Newton polygon and Puiseux exponents: mean-field nickel near its Curie point

Rule

Let F(x, ε) = Σ a_jk x^j ε^k be analytic at the origin, let F(x, 0) have an n-fold zero at x = 0, and let F(0, ε) not vanish identically. Plot the points (j, k) with a_jk ≠ 0, taking j horizontal. Their lower convex hull between j = 0 and j = n is the Newton polygon. As ε → 0⁺, an edge from j₁ to j₂ with slope −p/q (p, q coprime positive integers) gives j₂ − j₁ complex roots, counted with multiplicity,

x = ε^(p/q) [c + o(1)].  (1)

Here c runs through the nonzero roots of the edge polynomial P(c) = Σ a_jk c^j, summed over the points on that edge. The edges account for all roots that tend to zero. If c is simple, x is a convergent power series in ε^(1/q), a Puiseux series. In the generic case a₀₁ ≠ 0, the n-fold root splits into the n values of (−a₀₁ε/a_n0)^(1/n) to leading order.

Problem

Model nickel by assuming that each atom has a moment ±μ along the applied field B and feels an additional Weiss field B_W m, where m is the magnetisation divided by its saturation value. Use the compiled values μ = 0.57 μ_B (Ekholm 2018) and T_c = 627.5 K (Pajda 2001), with μ and B_W independent of temperature. For B = 0.1 T, find the model's real solutions m and its equilibrium moment per atom (a) at T_c and (b) at 5 K below T_c.

Answer

(a) There is one real solution, m = 0.05674, which varies as B^(1/3) for B → 0. The moment is 0.0323 μ_B.

(b) There are three real solutions, m₊ = 0.158, m₋ = −0.150 and m₀ = −0.00768. Equilibrium is m₊, with moment 0.0899 μ_B.

Solution

Proof of the rule. Put ε = δ^q and x = δ^p y. Each term becomes a_jk y^j δ^(pj+qk). By convexity, pj + qk takes its least value N on the chosen edge and is larger at all other plotted points. Hence

G(y, δ) = δ^(−N) F = P(y) + O(δ)

is analytic, and tends to P uniformly for bounded y. P is y^(j₁) times a polynomial of degree j₂ − j₁ with nonzero constant term, so it has j₂ − j₁ nonzero roots. By Hurwitz's theorem, as many roots of G tend to them, which proves (1). The horizontal lengths add up to n, and the same theorem applied to F gives n roots tending to zero, so none is missed. For simple c, the implicit function theorem makes y analytic in δ. If a₀₁ ≠ 0, the polygon is the single edge from (0, 1) to (n, 0), with P = a₀₁ + a_n0 cⁿ.

Equation of state. Boltzmann weights for the two orientations give

m = tanh[μ(B + B_W m)/(k_B T)].

At B = 0, nonzero solutions exist when the slope of the right side at m = 0 exceeds 1. This fixes

B_W = k_B T_c/μ = (8.66 × 10⁻²¹ J)/(5.29 × 10⁻²⁴ J/T) = 1639 T.

The reduced field is h = B/B_W = (0.1 T)/(1639 T) = 6.10 × 10⁻⁵. With τ = T/T_c, inverting the tanh gives, for |m| < 1,

F = τ artanh m − m − h = −h + (τ − 1)m + τ(m³/3 + m⁵/5 + …) = 0.  (2)

At τ = 1 and h = 0, the root m = 0 is triple.

(a) Set τ = 1 and ε = h. The points are (0, 1), (3, 0), (5, 0), …, so there is one edge, with slope −1/3 and length 3. Its polynomial c³/3 − 1 has one real root, c = 3^(1/3), and a complex pair. With δ = h^(1/3) and m = δy,

G = y³/3 − 1 + δ²y⁵/5 + O(δ⁴).

Inserting y = c + y₂δ² gives c²y₂ + c⁵/5 = 0, so y₂ = −3/5 and

m = (3h)^(1/3) − 3h/5 + O(h^(5/3)).  (3)

F increases with m at τ = 1, so there is no other real solution.

(b) To obtain a single small parameter, set τ = 1 − ε and h = bε², and hold b fixed in the expansion. The data give ε = (5 K)/(627.5 K) = 0.00797 and b = 0.961. Equation (2) becomes

−bε² − εm + (1 − ε)(m³/3 + m⁵/5 + …) = 0.

The polygon has vertices (0, 2), (1, 1) and (3, 0), hence two edges.

The first edge has slope −1 and length 1. With m = εy,

G = −b − y + εy³/3 + O(ε²),

and one iteration from y = −b gives

m₀ = −bε − b³ε²/3 + O(ε³).  (4)

The second edge has slope −1/2 and length 2. With δ = √ε and m = δy,

G = y³/3 − y − bδ + δ²(y⁵/5 − y³/3) + O(δ⁴),

so c = ±√3. Insert y = c + y₁δ + y₂δ². Order δ gives 2y₁ = b, and order δ² gives 2y₂ + cy₁² + 4c/5 = 0. Therefore

m± = ±√(3ε) [1 − (2/5 + b²/8)ε] + bε/2 + O(ε²).  (5)

Equilibrium. The mean-field energy per atom is −μ(B + B_W m/2)m, and the entropy is −k_B Σ w± ln w± with w± = (1 ± m)/2. The free energy in units of k_B T_c is thus

φ = −m²/2 − hm + τ Σ w± ln w±.

Differentiation gives φ′ = F and, in case (b), φ″ = (m² − ε)/(1 − m²). Since φ″ has two zeros, Rolle's theorem allows at most three real solutions. As m₀² < ε < m±², m₀ is a maximum of φ and m± are minima. Because φ(m) − φ(−m) = −2hm, the lowest minimum lies at positive m. It is m₊, with moment μm₊ = 8.34 × 10⁻²⁵ J/T = 0.0899 μ_B.

Check. The table compares the leading terms (1) and the series (3)–(5) with numerical roots of (2).

Root | Exponent p/q | Leading term | Series | Numerical root
(a) m | 1/3 | 0.05678 | 0.05674 | 0.05674
(b) m₀ | 1 | −0.007658 | −0.007676 | −0.007676
(b) m₊ | 1/2 | 0.1546 | 0.1578 | 0.1578
(b) m₋ | 1/2 | −0.1546 | −0.1501 | −0.1502

Each series value agrees with its numerical root to within one part in a thousand.

The magnitude |m| of each of the three numerical roots of (2) is plotted against ε on logarithmic axes, with b = 0.961 held fixed, so that the field h = bε² vanishes along with ε. As ε → 0, m₊ and |m₋| merge into the line √(3ε) of slope 1/2, while |m₀| follows the line bε of slope 1: these are the exponents given by the two edges of the polygon. Case (b), marked at ε = 0.00797, lies where the leading terms are already close to the roots.

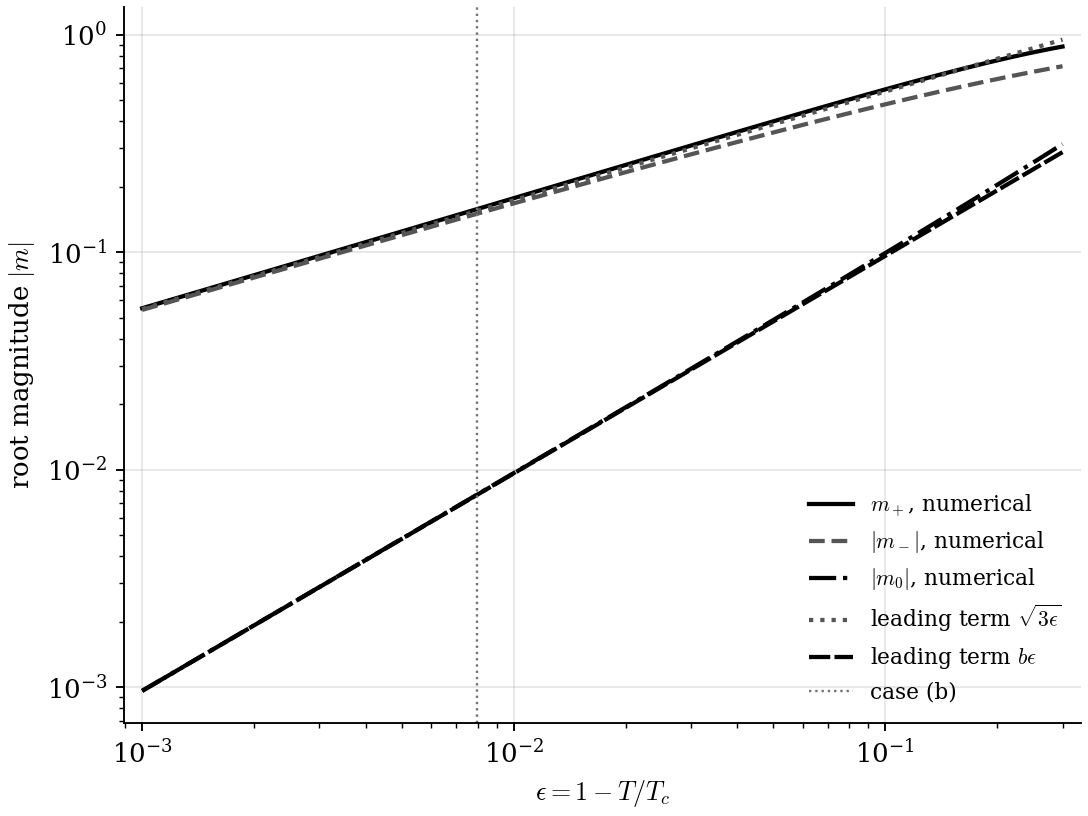

